# Charged-dislocation scattering of a two-dimensional electron gas

**Result.** Straight lines of areal density $N$ and charge per length $\rho$ cross a degenerate electron sheet at right angles. The momentum relaxation rate is

$$\frac1\tau=\frac{N m e^2\rho^2}{4\pi\hbar^3\epsilon^2k_F^4}\,K(s),\qquad K(s)=\int_0^1\frac{du}{(u+s)^2\sqrt{1-u^2}},\qquad s=\frac{q_{TF}}{2k_F}.$$

## 1. Premises and conventions

- SI units; $e>0$; the electron has charge $-e$. $\epsilon=\epsilon_r\epsilon_0$ is the absolute permittivity of one infinite, isotropic medium.
- Electrons move freely in the plane $z=0$, with zero thickness, energy $E_k=\hbar^2k^2/2m$, two spins and one valley. The temperature is zero, so states with $k<k_F$ are filled and $n=k_F^2/2\pi$.
- Each dislocation is an infinite line along $z$ with uniform charge per length $\rho$. A uniform background removes the Fourier component $q=0$. Strain fields and core potentials are left out.
- Line positions are independent and uniformly distributed over the sheet area $A$, with periodic boundary conditions.
- The sheet responds linearly and statically to the total electrostatic potential. Exchange and correlation are left out.
- Scattering is elastic, conserves spin and is treated to lowest order (Born approximation). Transport follows the linearised Boltzmann equation.
- Fourier convention: $U(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}U(\mathbf r)$.

## 2. Bare potential of one line

The potential $\varphi$ of the line does not depend on $z$. Poisson's equation is therefore two-dimensional:

$$-\epsilon\nabla^2\varphi=\rho\,\delta^2(\mathbf r)\quad\Rightarrow\quad \epsilon q^2\varphi(q)=\rho .$$

The potential energy of an electron is

$$U_0(q)=-\frac{e\rho}{\epsilon q^2}\qquad(q\neq0).$$

## 3. Density response of the sheet

Let $U(\mathbf r)$ be the total potential energy in the plane. First-order perturbation theory changes the state $\mathbf k$ to

$$\psi_{\mathbf k}=\frac{1}{\sqrt A}\left[e^{i\mathbf k\cdot\mathbf r}+\frac1A\sum_{\mathbf q}\frac{U(\mathbf q)}{E_k-E_{|\mathbf k+\mathbf q|}}\,e^{i(\mathbf k+\mathbf q)\cdot\mathbf r}\right].$$

Form $|\psi_{\mathbf k}|^2$ to first order and sum over filled states. The cross term and its complex conjugate contribute equally, because the filled disk is symmetric under $\mathbf k\to-\mathbf k$. With two spins,

$$\delta n(\mathbf q)=-\frac{4U(\mathbf q)}{A}\sum_{k<k_F}\frac{1}{E_{|\mathbf k+\mathbf q|}-E_k}.$$

If $\mathbf k$ and $\mathbf k+\mathbf q$ are both filled, the contributions of the transition and its reverse cancel. Vanishing denominators drop out this way, and the sum becomes a principal-value integral. With $E_{|\mathbf k+\mathbf q|}-E_k=\hbar^2(q^2+2kq\cos\phi)/2m$,

$$\delta n(q)=-U(q)\,\frac{2m}{\pi^2\hbar^2q}\int_0^{k_F}k\,dk\;\mathrm P\!\!\int_{-\pi}^{\pi}\frac{d\phi}{q+2k\cos\phi}.$$

**Angular integral.** Put $t=\tan(\phi/2)$:

$$\mathrm P\!\!\int_{-\infty}^{\infty}\frac{2\,dt}{(q+2k)+(q-2k)t^2}.$$

- For $2k<q$ this is an arctangent integral with value $2\pi/\sqrt{q^2-4k^2}$.
- For $2k>q$ set $a^2=2k+q$, $b^2=2k-q$. The antiderivative is $\frac{1}{ab}\ln\left|\frac{a+bt}{a-bt}\right|$. It tends to zero at $t\to\pm\infty$, and its values on the two sides of a symmetric cut around each pole cancel as the cut closes. The principal value is zero.

**Radial integral.** For $q\le2k_F$ the states with $k<q/2$ contribute:

$$\int_0^{q/2}\frac{k\,dk}{\sqrt{q^2-4k^2}}=\left[-\frac{\sqrt{q^2-4k^2}}{4}\right]_0^{q/2}=\frac q4 .$$

Hence

$$\delta n(q)=-\frac{m}{\pi\hbar^2}\,U(q)\qquad(q\le2k_F).$$

The coefficient is the density of states. Elastic scattering on the Fermi circle has $q\le2k_F$, so this form covers each momentum transfer needed below.

## 4. Screened potential

The induced charge per area is $-e\,\delta n$, located at $z=0$. Its potential in that plane follows from the three-dimensional Poisson equation by integration over the wave number $k_z$:

$$\varphi_{\rm ind}(q)=-e\,\delta n(q)\int_{-\infty}^{\infty}\frac{dk_z}{2\pi}\,\frac{1}{\epsilon(q^2+k_z^2)}=-\frac{e\,\delta n(q)}{2\epsilon q}.$$

The total potential energy is the bare one plus $-e\varphi_{\rm ind}$:

$$U(q)=U_0(q)+\frac{e^2}{2\epsilon q}\delta n(q)=U_0(q)-\frac{q_{TF}}{q}U(q),\qquad q_{TF}=\frac{me^2}{2\pi\epsilon\hbar^2}.$$

Solve for $U$:

$$U(q)=\frac{U_0(q)}{1+q_{TF}/q}=-\frac{e\rho}{\epsilon\,q\,(q+q_{TF})}.$$

The bare $1/q^2$ singularity is weakened to $1/q$. The line extends through the whole medium, whereas the screening charge is confined to one plane.

## 5. Transition rate for many lines

Linear screening makes the total potential a sum over the line positions $\mathbf R_j$. With $\mathbf q=\mathbf k'-\mathbf k$,

$$\langle\mathbf k'|U_{\rm tot}|\mathbf k\rangle=\frac{U(q)}{A}\sum_{j=1}^{NA}e^{-i\mathbf q\cdot\mathbf R_j}.$$

In the averaged square, the $NA$ diagonal terms each give one. The cross terms contain the average of $e^{-i\mathbf q\cdot\mathbf R}$ over the area, which vanishes for $\mathbf q\ne0$. Thus

$$\overline{|\langle\mathbf k'|U_{\rm tot}|\mathbf k\rangle|^2}=\frac{N}{A}|U(q)|^2,$$

and Fermi's golden rule gives

$$W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac NA\,|U(q)|^2\,\delta(E_{k'}-E_k).$$

## 6. Relaxation time and mobility

A weak uniform field $\mathbf F$ in the plane changes the occupation from $f_0$ to $f_0+g$. With $\mathbf v=\hbar\mathbf k/m$, the steady linearised Boltzmann equation reads

$$-e\,\mathbf F\cdot\mathbf v\,\frac{\partial f_0}{\partial E}=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\,(g_{\mathbf k'}-g_{\mathbf k}).$$

Try $g_{\mathbf k}=a(E)\,\mathbf F\cdot\mathbf v$. Energy is conserved, so $a$ and $|\mathbf v|$ are unchanged in a collision. $W$ is even in the scattering angle $\theta$, so the part of $\mathbf v'$ perpendicular to $\mathbf v$ cancels between $\theta$ and $-\theta$. The parallel part is $\mathbf v\cos\theta$. The right side becomes $-a\,\mathbf F\cdot\mathbf v/\tau$ with

$$\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta).$$

The trial form solves the equation with $a=e\tau\,\partial f_0/\partial E$.

The current density follows from $\partial f_0/\partial E=-\delta(E-E_F)$, the density of states $m/\pi\hbar^2$, and the angular average $v_F^2/2$ of the squared velocity component along $\mathbf F$:

$$\mathbf j=-2e\int\frac{d^2k}{4\pi^2}\,\mathbf v\,g_{\mathbf k}=e^2\tau\,\frac{m}{\pi\hbar^2}\,\frac{v_F^2}{2}\,\mathbf F=\frac{ne^2\tau}{m}\,\mathbf F .$$

The last step uses $v_F=\hbar k_F/m$ and $k_F^2=2\pi n$. Since $\mathbf j=ne\mu\mathbf F$, the mobility is $\mu=e\tau/m$, with $\tau$ taken at the Fermi energy.

## 7. Angular integral

Replace $\sum_{\mathbf k'}$ by $A\int d^2k'/4\pi^2$, with no spin factor because spin is conserved. The energy delta function gives

$$\int_0^\infty k'\,dk'\,\delta(E_{k'}-E_F)=\frac{m}{\hbar^2},$$

so that

$$\frac1\tau=\frac{Nm}{2\pi\hbar^3}\int_0^{2\pi}d\theta\,|U(q)|^2(1-\cos\theta),\qquad q=2k_F\sin\frac\theta2 .$$

Let $u=\sin(\theta/2)$. Then:

- $q=2k_Fu$ and $q+q_{TF}=2k_F(u+s)$;
- $1-\cos\theta=2u^2$;
- the halves $0<\theta<\pi$ and $\pi<\theta<2\pi$ contribute equally, and on the first $d\theta=2\,du/\sqrt{1-u^2}$.

Insert these:

$$\int_0^{2\pi}d\theta\,|U|^2(1-\cos\theta)=2\int_0^1\frac{2\,du}{\sqrt{1-u^2}}\;\frac{e^2\rho^2\,2u^2}{\epsilon^2\,16k_F^4u^2(u+s)^2}=\frac{e^2\rho^2}{2\epsilon^2k_F^4}K(s).$$

Multiplication by $Nm/2\pi\hbar^3$ gives

$$\boxed{\;\frac1\tau=\frac{Nme^2\rho^2}{4\pi\hbar^3\epsilon^2k_F^4}\int_0^1\frac{du}{(u+s)^2\sqrt{1-u^2}}\;}$$

The factor $u^2$ from $1-\cos\theta$ cancels the $1/u^2$ in $|U|^2$. Without that weight the integrand behaves as $1/u^2$ near $u=0$, and the total scattering rate diverges in this model. The momentum relaxation rate stays finite.

## 8. Closed form of $K(s)$

Define

$$J(s)=\int_0^1\frac{du}{(u+s)\sqrt{1-u^2}},\qquad K(s)=-\frac{dJ}{ds}.$$

With $u=\cos\phi$ and $t=\tan(\phi/2)$,

$$J(s)=\int_0^{\pi/2}\frac{d\phi}{s+\cos\phi}=\int_0^1\frac{2\,dt}{(1+s)-(1-s)t^2}.$$

**Case $0<s<1$.** The integral is $\frac{2}{\sqrt{1-s^2}}\,\mathrm{artanh}\,y$ with $y^2=(1-s)/(1+s)$. Since $\cosh(2\,\mathrm{artanh}\,y)=(1+y^2)/(1-y^2)=1/s$,

$$J=\frac{\mathrm{arcosh}(1/s)}{\sqrt{1-s^2}},\qquad K=\frac{1}{s(1-s^2)}-\frac{s\,\mathrm{arcosh}(1/s)}{(1-s^2)^{3/2}} .$$

**Case $s>1$.** The same steps with an arctangent give $J=\arccos(1/s)/\sqrt{s^2-1}$, and

$$K=\frac{s\arccos(1/s)}{(s^2-1)^{3/2}}-\frac{1}{s(s^2-1)} .$$

**Case $s=1$.** Directly, $K(1)=\int_0^{\pi/2}d\phi/(1+\cos\phi)^2=\frac12\int_0^1(1+t^2)\,dt=\frac23$.

## 9. Dependence on density and line charge

Use $k_F^4=4\pi^2n^2$ in $\mu=e\tau/m$:

$$\mu=\frac{16\pi^3\hbar^3\epsilon^2n^2}{N m^2 e\rho^2K(s)} .$$

At fixed $n$, $\mu$ varies as $1/N$ and $1/\rho^2$. Density also enters through $s\propto n^{-1/2}$.

**Small $s$.** The closed form gives $sK\to1$, because $s^2\,\mathrm{arcosh}(1/s)\to0$. Insert $K\to2k_F/q_{TF}$ and the definition of $q_{TF}$:

$$\frac1\tau\to\frac{N\rho^2}{\hbar\epsilon k_F^3},\qquad \mu\propto n^{3/2}.$$

**Large $s$.** Here $(u+s)^2\to s^2$ and $\int_0^1du/\sqrt{1-u^2}=\pi/2$, so $K\to\pi/2s^2$:

$$\frac1\tau\to\frac{2\pi^2\hbar N\rho^2}{me^2k_F^2},\qquad \mu\propto n .$$

**Local exponent.** Differentiate $\ln\mu$ with respect to $\ln n$ at fixed $N$ and $\rho$:

$$p=\frac{d\ln\mu}{d\ln n}=2+\frac{s}{2K}\frac{dK}{ds}=2-\frac1K\int_0^1\frac{s\,du}{(u+s)^3\sqrt{1-u^2}} .$$

The last term is an average of $s/(u+s)$ with a positive weight. That average lies between 0 and 1, so $1<p<2$ for each finite $s>0$.

## 10. Illustration: GaN on silicon

Take a sheet of density 10¹³ cm$^{-2}$ in a GaN layer on silicon. The infinite-medium model represents the substrate through an assumed dislocation density $N=$ 5 × 10⁹ cm$^{-2}$. Further assumed parameters are the effective mass $m=$ 0.2 $m_e$ and the lattice spacing $c=$ 0.52 nm along the line.

The relative permittivity is $\epsilon_r=$ 10.4, the compiled static value along the $c$ axis (Ioffe Institute). The model uses this room-temperature value as its isotropic constant, also at zero temperature.

One elementary charge per two spacings, smeared uniformly along the line, means

$$|\rho|=\frac{e}{2c}.$$

The sign of $\rho$ drops out of the rate. The steps are:

| Quantity | Formula | Value |
|---|---|---|
| Line charge | $e/2c$ | 1.54 × 10⁻¹⁰ C/m |
| Fermi wave number | $\sqrt{2\pi n}$ | 0.793 nm$^{-1}$ |
| Screening wave number | $me^2/2\pi\epsilon\hbar^2$ | 0.727 nm$^{-1}$ |
| Screening ratio $s$ | $q_{TF}/2k_F$ | 0.458 |
| Integral $K(s)$ | closed form for $s<1$ | 1.84 |
| Relaxation rate | boxed formula | 2.07 × 10¹¹ s$^{-1}$ |
| Relaxation time | $\tau$ | 4.84 ps |
| Mobility | $e\tau/m$ | 4.26 × 10⁴ cm$^2$/(V s) |
| Local exponent $p$ | $d\ln\mu/d\ln n$ | 1.40 |

The dislocation-limited mobility of this model is thus 4.26 × 10⁴ cm$^2$/(V s). With one charge per single spacing, $\rho$ doubles while $s$ is unchanged. The rate rises fourfold, and the mobility falls to 1.06 × 10⁴ cm$^2$/(V s).

The full mobility is compared with its small-$s$ and large-$s$ limits as the sheet density varies, with $N=$ 5 × 10⁹ cm$^{-2}$, $m=$ 0.2 $m_e$, $\epsilon_r=$ 10.4 and one charge per two spacings of 0.52 nm held fixed. The full curve lies above both limits and approaches the large-$s$ line at low density and the small-$s$ line at high density. The two limits cross at $n=$ 8.5 × 10¹¹ cm$^{-2}$, where neither is a good approximation.

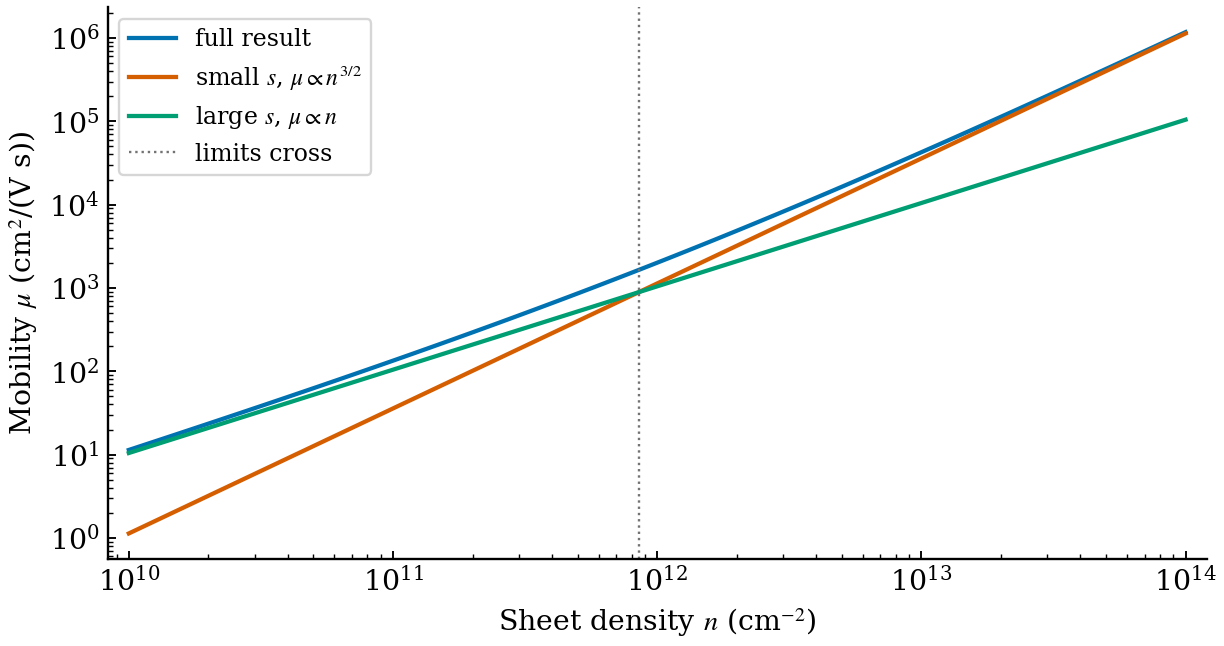

